# Does the square-root law give the early hydrogen uptake of a charcoal cryopanel?

## Question

A charcoal layer is bonded to a panel at $T_s$ = 15 K. From $t=0$ on, the initially empty layer faces hydrogen (molecular mass $m$ = 2.016 amu) held at $p$ = 0.001 Pa and $T_g$ = 300 K. For a model layer I assume:

- a thickness $L$ = 1 mm;
- a capacity $q_s$ = 10²⁷ molecules per m³ of layer;
- an effective pore diffusivity $D$ = 0.001 m²/s;
- a probability $\eta$ = 0.1 that a molecule striking the pump entrance gets through to the pores.

For irreversible sorption a saturation front should advance as $x=\sqrt{2Dn_0t/q_s}$, where $n_0$ is the gas density at the mouth of the pores. What fraction of the arriving molecules is being captured after 10 s, and when is the layer full?

## Answer

The square-root law requires a constant $n_0$. At early times arrival from the chamber limits the uptake and $n_0$ is still rising, so **applying the law from $t=0$ gives a wrong answer**. All numbers below belong to your model layer.

### Premises

1. The layer is a uniform planar continuum at $T_s$. Depth $z$ runs from the mouth at $z=0$ to the impermeable panel at $z=L$. Fluxes are per unit area of the face.
2. Sorption is instantaneous and irreversible. The sites are full for $z<x(t)$ and empty beyond, and the pore gas density $n$ vanishes at the front.
3. In the full zone the flux is $-D\,\partial n/\partial z$ with constant $D$. The pore gas is quasi-steady: its storage is left out of the balance.
4. The chamber gas is free-molecular and Maxwellian at $T_g$. The gas at the mouth is Maxwellian at $T_s$.
5. The entrance, meaning any baffle together with the face, has the area of the face, stores nothing, and passes the fraction $\eta$ of the molecules striking it from either side.

The flux arriving from the chamber and the mean speed of the cold gas are

$$\Gamma=\frac{p}{\sqrt{2\pi m k_BT_g}},\qquad \bar v_s=\sqrt{\frac{8k_BT_s}{\pi m}}.$$

The net flux $J$ through the entrance is what goes in minus what comes back:

$$J=\eta\left(\Gamma-\frac{n_0\bar v_s}{4}\right)=u\,(n_*-n_0),\qquad u=\frac{\eta\bar v_s}{4},\quad n_*=\frac{4\Gamma}{\bar v_s}.\tag{1}$$

Here $n_*$ is the mouth density at which the two streams balance. Your inputs give $\Gamma$ = 1.07 × 10²⁰ m⁻² s⁻¹, $u$ = 9.92 m/s and $n_*$ = 1.08 × 10¹⁸ m⁻³.

By premise 3 the density falls linearly across the full zone, from $n_0$ to zero. Each molecule reaching the front fills a site, so

$$J=\frac{Dn_0}{x},\qquad q_s\frac{dx}{dt}=J.\tag{2}$$

The captured fraction is defined as $P=J/\Gamma$.

### The wrong attempt

**This attempt is wrong, and its results carry the subscript W.** It argues that a constant chamber pressure fixes the mouth density at its balance value from the start:

$$n_0=n_*\quad\text{for all }t>0.\tag{W1}$$

Equation (2) then reads $q_s\,x\,dx/dt=Dn_*$. Integration from $x(0)=0$ gives

$$x_W=\sqrt{\frac{2Dn_*t}{q_s}},\qquad J_W=\sqrt{\frac{Dn_*q_s}{2t}},\qquad t_{f,W}=\frac{q_sL^2}{2Dn_*},\tag{W2}$$

where $t_{f,W}$ is the time at which $x_W=L$.

**Wrong answer:** after 10 s the captured fraction is $P_W$ = 2.17, and the layer is full after 4.63 × 10⁵ s.

### The symptom

A captured fraction above one means that the panel takes up more molecules than reach it. Moreover, $J_W$ diverges as $t\to0$, although the supply is finite.

Since $n_0\ge0$, equation (1) sets the ceiling

$$J\le J_0=\eta\Gamma=un_*.$$

In terms of this ceiling, (W2) is

$$J_W=J_0\sqrt{\frac{t_c}{t}},\qquad t_c=\frac{Dn_*q_s}{2J_0^2}.\tag{3}$$

The attempt therefore breaks the ceiling for all $t<t_c$, and here $t_c$ = 4700 s. The cruder test $P_W>1$ catches it for $t<\eta^2t_c$, the first 47.0 s.

The inventory stays impossible for longer. The claimed amount $q_sx_W=2J_0\sqrt{t_ct}$ exceeds $J_0t$, the whole amount that has come in through the entrance, until $t=4t_c$.

### The faulty line

The fault is **(W1)**. Inserted into (1), it gives $J=0$, while (W2) draws a positive flux through that same entrance. A net inflow needs $n_0<n_*$.

Without (W1), equation (2) integrates to

$$x^2=\frac{2D}{q_s}\int_0^t n_0(t')\,dt'.\tag{4}$$

This is the square-root law when $n_0$ is constant. A constant pressure fixes $\Gamma$, however, and leaves $n_0$ to be found from the flux balance.

### The mended derivation

Equate the flux through the entrance with the flux through the full zone, $u(n_*-n_0)=Dn_0/x$. With the length $\ell=D/u$, this gives

$$n_0=n_*\frac{x}{x+\ell},\qquad J=\frac{n_*}{1/u+x/D}=\frac{J_0}{1+x/\ell}.\tag{5}$$

The entrance resistance $1/u$ and the diffusion resistance $x/D$ add in series. They are equal at $x=\ell$, here 101 µm. At the start $x=0$, so $n_0=0$ and the entrance supplies the whole resistance.

Insert (5) into $q_s\,dx/dt=J$ and separate the variables:

$$t=\frac{q_s}{n_*}\int_0^x\left(\frac1u+\frac{z}{D}\right)dz=\frac{q_sx}{J_0}+\frac{q_sx^2}{2Dn_*}.\tag{6}$$

The time defined in (3) can be written $t_c=q_s\ell/(2J_0)$, so (6) becomes $t/t_c=2x/\ell+(x/\ell)^2$. Its positive root gives

$$\boxed{\,x=\ell\left(\sqrt{1+\frac{t}{t_c}}-1\right),\qquad J=\frac{J_0}{\sqrt{1+t/t_c}}\,}\tag{7}$$

This flux respects the ceiling, and it has two limits:

- **For $t\ll t_c$, arrival limits the uptake.** Then $J\to J_0$ and $x\simeq J_0t/q_s$. The front moves at constant speed, and $D$ drops out.
- **For $t\gg t_c$, diffusion limits it.** Then $n_0\to n_*$ and $x\simeq\sqrt{2Dn_*t/q_s}$, and the rate falls as $t^{-1/2}$.

Equation (7) holds under premises 1 to 5 until the front reaches the panel and uptake stops. Setting $x=L$ in (6) gives that time:

$$t_f=\frac{q_sL^2}{2Dn_*}+\frac{q_sL}{J_0}=t_{f,W}\left(1+\frac{2\ell}{L}\right).\tag{8}$$

Because $t_f/t_c=2L/\ell+(L/\ell)^2$, a square-root stage requires $L\gg\ell$. Your layer has $L/\ell$ = 9.92.

Since $n\le n_*$, the pore gas left out in premise 3 is at most $n_*/q_s$ = 1.1 × 10⁻⁹ times the sorbed amount.

### The size of the error

Dividing (W2) by (7), for $t\le t_{f,W}$, gives

$$\frac{J_W}{J}=\sqrt{1+\frac{t_c}{t}},\qquad \frac{x_W}{x}=\sqrt{1+\frac{t_c}{t}}+\sqrt{\frac{t_c}{t}}.\tag{9}$$

Both ratios exceed one, so the attempt overstates the rate and the depth. The depth ratio is also the ratio of the amounts stored.

| $t$ (s) | $P_W$ (wrong) | $P$ (mended) | $J_W/J$ | $x_W/x$ |
|---|---|---|---|---|
| 10 | 2.17 | 0.0999 | 21.7 | 43.4 |
| 100 | 0.686 | 0.0990 | 6.93 | 13.8 |
| 1000 | 0.217 | 0.0908 | 2.39 | 4.56 |
| 10000 | 0.0686 | 0.0566 | 1.21 | 1.90 |
| 100000 | 0.0217 | 0.0212 | 1.02 | 1.24 |

By (9), the excess in the rate drops below a fraction $\delta$ once $t>t_c/[(1+\delta)^2-1]$. For 10 % this takes 2.24 × 10⁴ s. The depth converges more slowly, because it retains the surplus counted earlier: $x_W-x$ tends to $\ell$ for $t\gg t_c$.

Time $t$ runs along the logarithmic axis of the plot, which compares the two captured fractions for your model layer at $p$ = 0.001 Pa and $\eta$ = 0.1. The wrong $P_W$ falls as $t^{-1/2}$ throughout, lying above one for the first 47.0 s and above the ceiling $\eta$ until $t_c$ = 4700 s. The mended $P$ starts on a plateau at $\eta$, bends near $t_c$, and approaches the square-root law from below only for $t\gg t_c$.

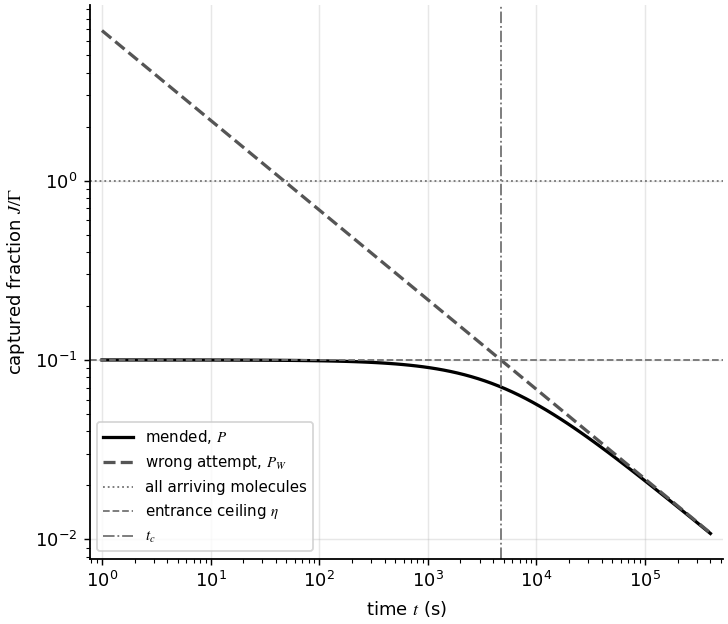

**Mended answer:** after 10 s the mouth density is 0.00106 times $n_*$, and the captured fraction is $P$ = 0.0999. The attempt overstates it by a factor of 21.7. The layer is full after 5.56 × 10⁵ s. The attempt's filling time is short by $q_sL/J_0$ = 9.33 × 10⁴ s, which is 16.8 % of the mended value.